# Margin comments on a dissolving conical filament

**The system.** A model metal cone in an oxide joins two electrodes $L=$ 100 nm apart. Its end radii are $r_1=$ 1 nm and $r_2=$ 5 nm. Assumed parameters are the bulk resistivity $\rho_0=$ 20 Ω nm, the bulk mean free path $\lambda=$ 40 nm and the radial dissolution speed $v=$ 0.01 nm/s. All numbers below belong to this model.

**Beside "dissolves radially".** Every slice loses radius at the same speed $v$, and the length stays $L$. With $z$ measured from the narrow end,

$$a(z,t)=a_1+(a_2-a_1)\frac{z}{L},\qquad a_1=r_1-vt,\quad a_2=r_2-vt .$$

The difference $a_2-a_1=r_2-r_1$ does not change, so the cone keeps its slope.

**Beside "slender".** Two premises enter here. Current is spread over each slice as in a long cylinder of the same radius, and the slices add in series. Their sum is taken as the whole resistance between the electrodes.

## An attempt that is wrong

**Wrong from here to the end of this section.** The metal has resistivity $\rho_0$, so a slice contributes $\rho_0\,dz/(\pi a^2)$. Taking $\rho_0$ outside the integral gives

$$R_{\text{wrong}}(t)=\frac{\rho_0}{\pi}\int_0^L\frac{dz}{a^2}=\frac{\rho_0L}{\pi(r_1-vt)(r_2-vt)} .$$

The resistance starts at 127 Ω. At half the rupture time it is 283 Ω, and near rupture it grows as $1/(r_1-vt)$.

## The symptom

**Beside the wrong starting value.** The narrow end alone sets a lower bound on the resistance. Take degenerate free electrons with Fermi speed $u_F$, density of states $g$ per volume and energy (both spins), and elastic, isotropic collisions. Between the two electrode Fermi levels, the net flux through a section is greatest when all states moving one way are filled and all states moving the other way are empty. The flux per area and energy is then

$$\frac{g u_F}{2}\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\frac{g u_F}{4}.$$

A section of radius $a_1$ therefore passes at most the conductance $e^2gu_F\pi a_1^2/4$. The same electrons have the bulk conductivity $1/\rho_0=e^2gu_F\lambda/3$. Eliminating $gu_F$ gives

$$R\ \ge\ R_{\min}=\frac{4\rho_0\lambda}{3\pi a_1^2}.$$

At $t=0$ this bound is 340 Ω, and the wrong attempt lies below it. The contradiction grows as the neck thins, because the bound rises as $1/a_1^2$ and the wrong result as $1/a_1$.

## The faulty line

**Beside "taking $\rho_0$ outside the integral".** This step needs a resistivity that is the same in every slice. The bulk value supposes that an electron flies a mean distance $\lambda$ between collisions. The neck has a diameter of 2 nm, less than $\lambda$, so the wall interrupts the flights. The resistivity depends on $a$, hence on both $z$ and $t$, and must stay inside the integral.

## The mended derivation

**Beside "resistivity of a thin cylinder".** Let the wall scatter diffusely, so that an electron leaves it with no memory of its drift. An electron at a given point carries the momentum gained since its last randomising event. If the wall lies a distance $s$ back along its path, the mean path since that event is $\lambda(1-e^{-s/\lambda})$ instead of $\lambda$. With $\theta$ the angle between the path and the axis,

$$\frac{\rho_0}{\rho(a)}=\left\langle 3\cos^2\theta\,\bigl(1-e^{-s/\lambda}\bigr)\right\rangle ,$$

averaged over the section and over all directions.

**Beside "the thin limit".** For $a\ll\lambda$ the bracket tends to $s/\lambda$. Write $s=x/\sin\theta$, where $x$ is the distance to the wall projected on the section. The two averages separate:

$$\left\langle\frac{\cos^2\theta}{\sin\theta}\right\rangle=\frac12\int_0^\pi\cos^2\theta\,d\theta=\frac{\pi}{4},$$

$$\langle x\rangle=\frac{1}{\pi a^2}\int_{-a}^{a}\frac{\bigl(2\sqrt{a^2-y^2}\bigr)^2}{2}\,dy=\frac{8a}{3\pi}.$$

In the second line, a chord of length $c$ contributes $\int_0^c x\,dx=c^2/2$. The product is $\rho_0/\rho\to 2a/\lambda$, so the diameter replaces the mean free path.

**Beside "between the limits".** A closure that has this thin limit, and tends to $\rho_0$ for $a\gg\lambda$, is

$$\rho(a)=\rho_0\left(1+\frac{\lambda}{2a}\right).$$

It is adopted as a model premise. To compare it with the full average, put $y=a\sin\psi$ and integrate along each chord:

$$\frac{\rho_0}{\rho}=\frac{6}{\pi}\int_0^{\pi/2}\!\!\int_0^{\pi/2}\sin\theta\cos^2\theta\cos\psi\left[2\cos\psi-\frac{\lambda\sin\theta}{a}\left(1-e^{-2a\cos\psi/(\lambda\sin\theta)}\right)\right]d\psi\,d\theta .$$

The conductivity from the closure differs from this integral by 3.1 % at a radius of 1 nm and by 4.9 % at 5 nm.

**Beside "integrate over the cone".** Since $dz=L\,da/(a_2-a_1)$, the two integrals needed are

$$\int_0^L\frac{dz}{a^2}=\frac{L}{a_1a_2},\qquad \int_0^L\frac{dz}{a^3}=\frac{L(a_1+a_2)}{2a_1^2a_2^2}.$$

The second carries the factor $\lambda/2$ from the closure. Hence

$$\boxed{R(t)=\frac{\rho_0L}{\pi a_1a_2}\left[1+\frac{\lambda(a_1+a_2)}{4a_1a_2}\right],\quad a_1=r_1-vt,\ a_2=r_2-vt}$$

for $0\le t<r_1/v$. Setting $\lambda/a_1\to0$ at fixed $a_2/a_1$ restores the bulk expression.

**Beside "ruptures at the narrow end".** The slice at $z$ vanishes at $t=[r_1+(r_2-r_1)z/L]/v$. This is earliest at $z=0$, so

$$t_{\text{r}}=\frac{r_1}{v},$$

here 100 s. Neither $r_2$ nor the resistivity enters. The slip therefore leaves the rupture point and time intact and spoils the resistance on the way there.

**Beside "diverges at rupture".** As $a_1\to0$, $a_2\to r_2-r_1$ and

$$R\to\frac{\rho_0\lambda L}{4\pi(r_2-r_1)a_1^2},\qquad \frac{R}{R_{\min}}\to\frac{3L}{16(r_2-r_1)}.$$

The mended resistance grows as the inverse square of the neck radius, like the bound. Their limiting ratio here is 4.69, so the contradiction is gone. These growth laws belong to the model with classical electron paths and a continuous metal.

Time $t$ runs from the start of dissolution to shortly before rupture in the plot of the mended resistance, the lower bound and the wrong result, with $r_1=$ 1 nm, $r_2=$ 5 nm, $L=$ 100 nm, $\rho_0=$ 20 Ω nm, $\lambda=$ 40 nm and $v=$ 0.01 nm/s held fixed. The mended curve stays above the bound and runs nearly parallel to it on the logarithmic scale, while the wrong curve lies below the bound and falls further behind as the neck thins.

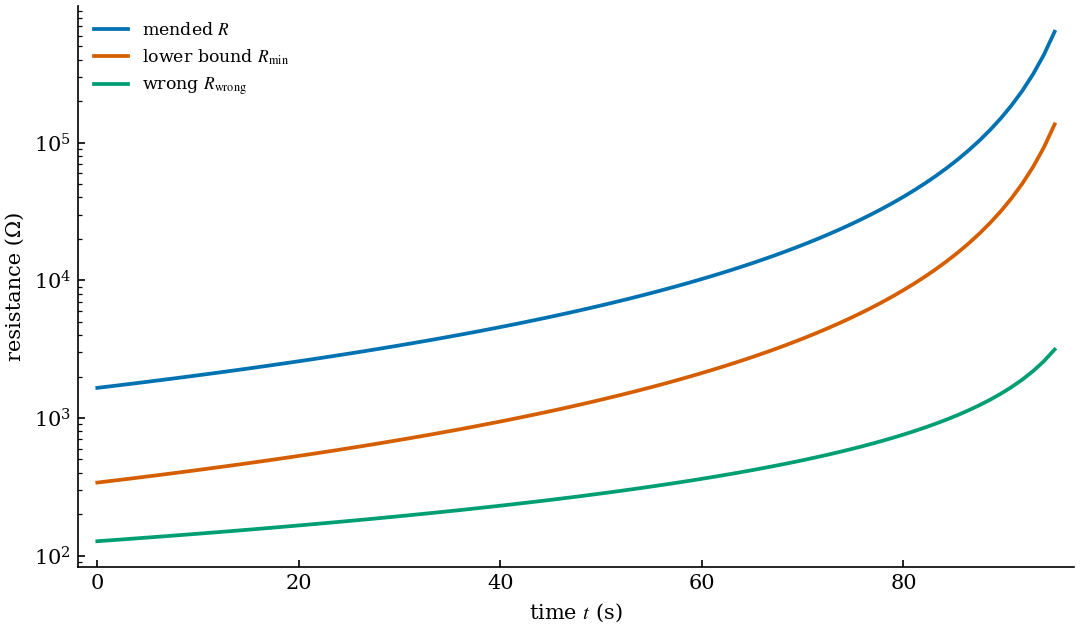

## The size of the error

**Beside the numbers.** At half the rupture time the end radii are 0.500 nm and 4.50 nm.

| | $t=0$ | $t=t_{\text{r}}/2$ |
|---|---:|---:|
| Wrong resistance (Ω) | 127 | 283 |
| Lower bound (Ω) | 340 | 1360 |
| Mended resistance (Ω) | 1660 | 6570 |
| Mended / wrong | 13 | 23.2 |

The wrong attempt misses 92.3 % of the mended resistance at the start and 95.7 % at half time.

**Beside "resistance rise".** The error does not cancel in a ratio. From the start to half time the wrong resistance rises by a factor of 2.22, the mended one by 3.97. The correction bracket itself grows as the cone thins, so fitting one constant effective resistivity at $t=0$ would still give too small a rise.